Laviron theory: the surface wave in the kinetic limit

Purpose

A redox monolayer swept fast enough gives cathodic and anodic peaks pulled apart by slow electron transfer. This page derives the position, height and width of these peaks, and the rate constant that follows from their separation.

Premises and conventions

The model system is a mixed thiol monolayer on a metal electrode. Some of its thiols carry a ruthenium ammine group, and the others carry no redox group. The reaction is

Ru(III) + e⁻ ⇌ Ru(II).

1. Both oxidation states stay attached. Their total coverage Γ (mol per area) on the area A is constant.
2. All redox sites are equivalent and do not interact. They share one formal potential E⁰ and one standard rate constant ks.
3. The rate constants follow the Butler–Volmer law with a constant transfer coefficient α, 0 < α < 1:
kred = ks exp[−αF(E − E⁰)/RT]
kox = ks exp[(1 − α)F(E − E⁰)/RT]
4. The charging current has been subtracted, and there is no ohmic drop.
5. The sweep rate v is a positive constant. In the cathodic sweep dE/dt = −v, and reduction current is counted positive. The sweep starts at equilibrium, far positive of E⁰.

Let θ be the oxidised fraction and r = 1 − θ the reduced fraction. Define

x = −F(E − E⁰)/RT, m = RT ks/(Fv).

In the cathodic sweep x increases at the rate dx/dt = Fv/RT.

Step 1. Rate equation

The balance dr/dt = kred θ − kox r, divided by dx/dt, becomes

dr/dx = p(1 − r) − q r, (1)
p = m exp(αx), q = m exp[−(1 − α)x].

Each reduced site takes one electron, so i = FAΓ dr/dt, or

i = (F²vAΓ/RT) ψ, ψ = dr/dx. (2)

Step 2. The limit of fast sweeps

Replace x by the variable

u = (m/α) exp(αx), du/dx = αu. (3)

Since p = αu and q = αu exp(−x), equation (1) turns into

dθ/du = −θ + exp(−x) r. (4)

The last term is the reverse reaction. To bound it, write (1) as dr/dx = (p + q)(req − r), with req = 1/(1 + exp(−x)). The sweep starts at r = req, and req rises with x. Whenever r reaches req its slope is zero, so r cannot overtake req. Hence

0 ≤ exp(−x) r ≤ exp(−x)/(1 + exp(−x)) ≤ min(1, exp(−x)).

Multiply (4) by exp(u) and integrate from the start of the sweep, letting the starting point go to x → −∞, where u → 0 and θ → 1. The result is exp(−u) plus an integral over the reverse term with a weight of at most 1. That integral is no larger than

∫ min(1, exp(−x)) du = m/α + m/(1 − α) = m/[α(1 − α)].

The first part comes from x < 0 and the second from x > 0. Therefore

0 ≤ θ − exp(−u) ≤ m/[α(1 − α)]. (5)

Let v → ∞ at fixed ks, so that m → 0. At any fixed u > 0, (5) gives θ → exp(−u). Equation (3) gives exp(−x) = [m/(αu)]^(1/α) → 0. Since ψ = αu[θ − exp(−x) r], the limiting wave is

ψ = αu exp(−u). (6)

Steps 3 to 5 refer to this limiting wave.

Step 3. Peak potential and peak current

The derivative of u exp(−u) is (1 − u) exp(−u), positive for u < 1 and negative for u > 1. Since u increases with x, the single maximum lies at u = 1. Equation (3) then gives xp = (1/α) ln(α/m), that is

Epc = E⁰ − (RT/αF) ln[αFv/(RT ks)]. (7)

At u = 1, ψ = α/e, where e is the base of natural logarithms. With (2),

ipc = αF²vAΓ/(e RT). (8)

Step 4. Width at half height

Half of the peak current is reached where u exp(1 − u) = 1/2. This has one root on each side of the maximum: u₁ = 0.2320 and u₂ = 2.678. By (3), the distance between them in x is (1/α) ln(u₂/u₁), so the full width at half maximum is

Wc = λRT/(αF), λ = ln(u₂/u₁) = 2.446. (9)

Step 5. Anodic peak and rate constant

In the anodic sweep dE/dt = +v, and the sweep starts at equilibrium far negative of E⁰. With y = F(E − E⁰)/RT the balance reads

dθ/dy = m exp[(1 − α)y](1 − θ) − m exp(−αy) θ.

This is (1) with r replaced by θ, x by y, and α by 1 − α. The same replacements in (7) give

Epa = E⁰ + [RT/((1 − α)F)] ln[(1 − α)Fv/(RT ks)]. (10)

Subtract (7) from (10) to get ΔEp = Epa − Epc, and multiply by α(1 − α)F/RT:

α(1 − α)FΔEp/RT = (1 − α) ln(α/m) + α ln[(1 − α)/m]
= (1 − α) ln α + α ln(1 − α) − ln m.

The two terms in ln m have combined because their weights add up to 1. Solving for ln m and inserting m = RT ks/(Fv) gives

ln[RT ks/(Fv)] = α ln(1 − α) + (1 − α) ln α − α(1 − α)FΔEp/RT. (11)

If ks and v are expressed in units with the same second, the left side may be split into ln ks + ln(RT/Fv), with both arguments taken as numerical values. E⁰ has dropped out, so (11) needs the peak separation and α, but not the formal potential.

Step 6. How large must the separation be?

Equation (1) can be solved with the reverse reaction kept. With G = p/α − q/(1 − α), for which dG/dx = p + q, the solution is

r(x) = ∫ p(s) exp[G(s) − G(x)] ds, from s = −∞ to x. (12)

Differentiating ψ = p − (p + q)r gives

dψ/dx = αp(1 − r) + (1 − α)q r − (p + q)ψ. (13)

A change of sign of (13) from plus to minus encloses a current maximum.

Take α = 1/2 and T = 298.15 K, and choose m so that (11) corresponds to a separation of 200 mV. Evaluated with (12), dψ/dx is positive at the limiting peak position xp and negative at a value of x 5 percent larger. The maximum of the full equation lies between the two. For α = 1/2 the anodic sweep obeys the same equation, so the full separation exceeds 200 mV by less than 5 percent. Inserting this larger separation into (11) returns a ks that is too low by less than 10 percent. If that error is acceptable, 200 mV can serve as the threshold under these conditions.

Numerical illustration

Consider the ruthenium ammine monolayer at T = 298.15 K and v = 50 V/s. The made-up readings are a peak separation ΔEp = 400 mV and a cathodic width Wc = 140 mV. The model has an assumed coverage Γ = 5 × 10⁻¹¹ mol/cm² of redox sites and an assumed electrode area A = 0.1 cm².

The thermal voltage RT/F is 25.7 mV. Equation (9), solved for the transfer coefficient, gives

α = λRT/(F Wc) = 0.449.

With this α, equation (11) gives

m = 0.0105, ks = mFv/RT = 20.4 s⁻¹.

Equations (7) and (10) place the peaks relative to the formal potential:

Epc − E⁰ = −215 mV
Epa − E⁰ = +185 mV

The two distances differ because α is not 1/2. Equation (8) gives the cathodic peak current

ipc = 0.155 mA.

The plot below shows the limiting wave (6) and its anodic counterpart, obtained by replacing α with 1 − α, for the monolayer at T = 298.15 K and v = 50 V/s, with α = 0.449, ks = 20.4 s⁻¹ and the assumed Γ and A. The anodic peak lies closer to E⁰ than the cathodic one, and it is also taller and narrower, because 1 − α is larger than α.

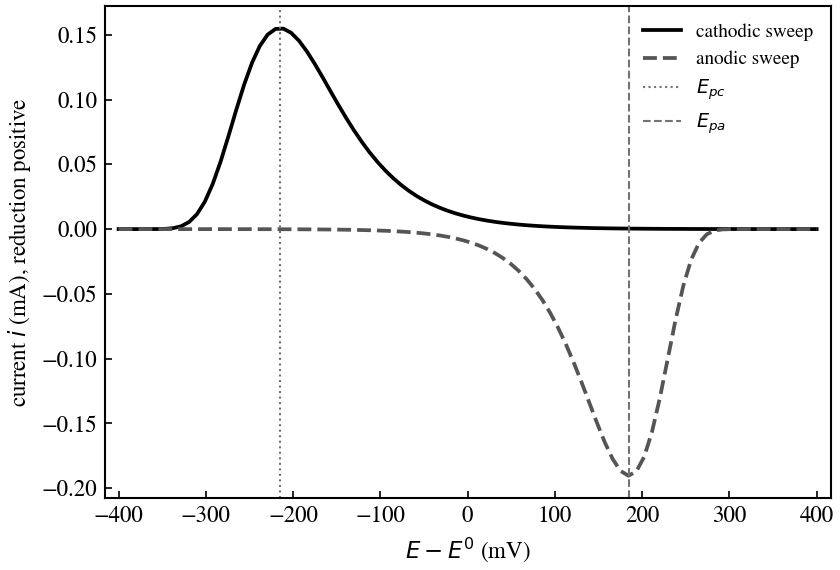

The bound (5) on the deviation of θ from exp(−u) is m/[α(1 − α)] = 0.0423. A direct evaluation of (12) and (13) is sharper. The full rate equation has its cathodic and anodic maxima within 1 percent of the distances from E⁰ given above, and at Epc its current agrees with ipc to within 1 percent. For the assumed monolayer and the made-up readings, the result is therefore a standard rate constant of 20.4 s⁻¹.